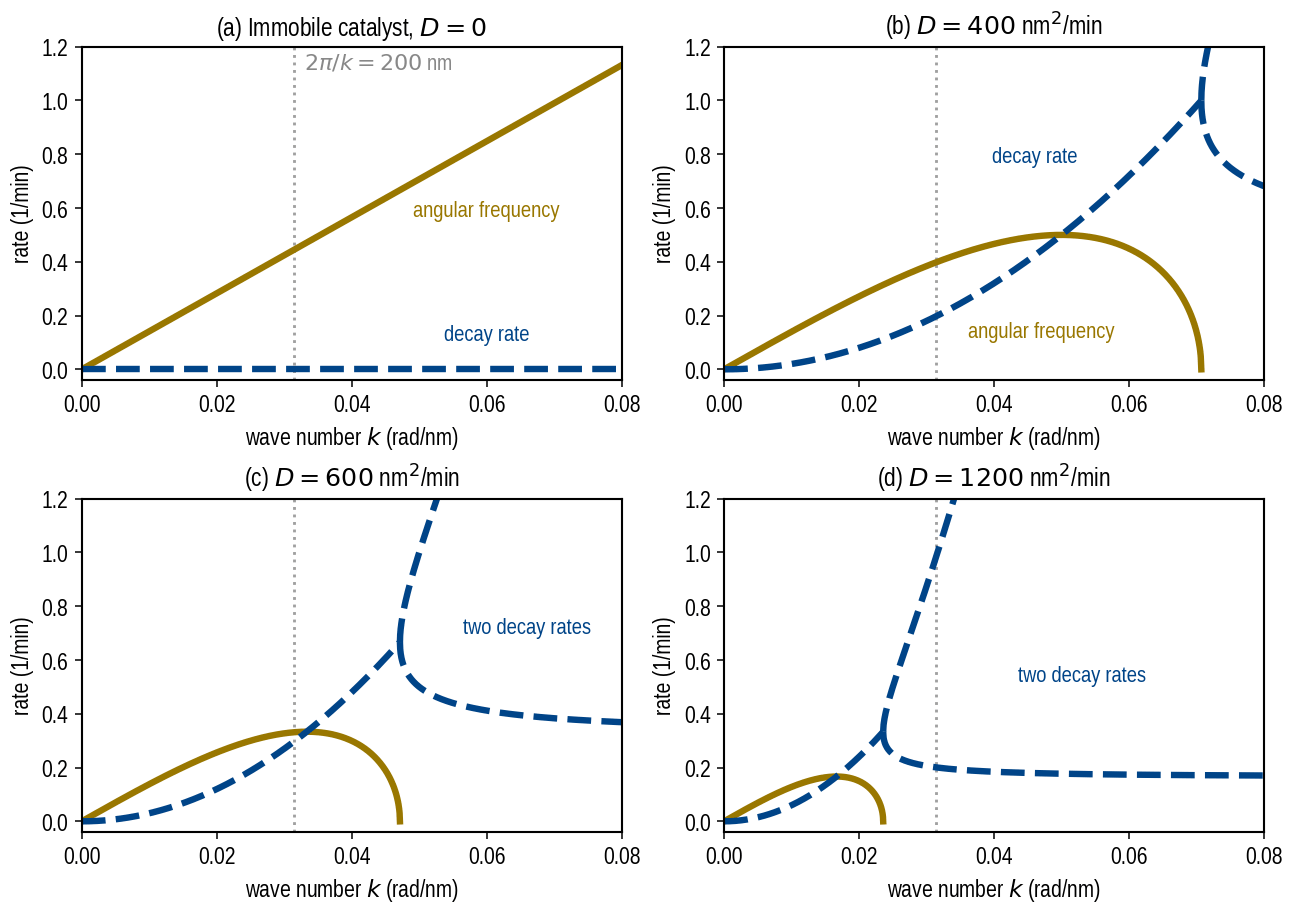

**Tendai:** So this is a linear model of shallow ripples on a growing film, with a floating catalyst that speeds up growth. From (c) to (d), the catalyst's surface diffusivity $D$ doubles. A 200 nm ripple must then die out sooner.

**Ioana:** I read the opposite: it lingers.

**Tendai:** With a decay rate near 1 per minute on the dotted line in (d)?

**Ioana:** That's the upper branch. Follow the dotted line down to the lower one. If the catalyst starts evenly spread, the ripple contains both decays. The fast one is soon gone, and the slow one sets how long the ripple survives. Now find the dashed curve on the same line in (c).

**Tendai:** It's at about 0.3 per minute, higher than your lower branch. So in (c) the ripple oscillates inside an envelope that halves every $0.69/0.3 \approx 2.3$ min. But why would faster diffusion preserve a ripple?

**Ioana:** Growth in a dip crowds the catalyst together, and the surplus fills the dip. Diffusion carries that surplus away before it has done much filling.

**Tendai:** Then for the late halving time in (d), I divide 0.69 by the lower-branch rate. Roughly three and a half minutes.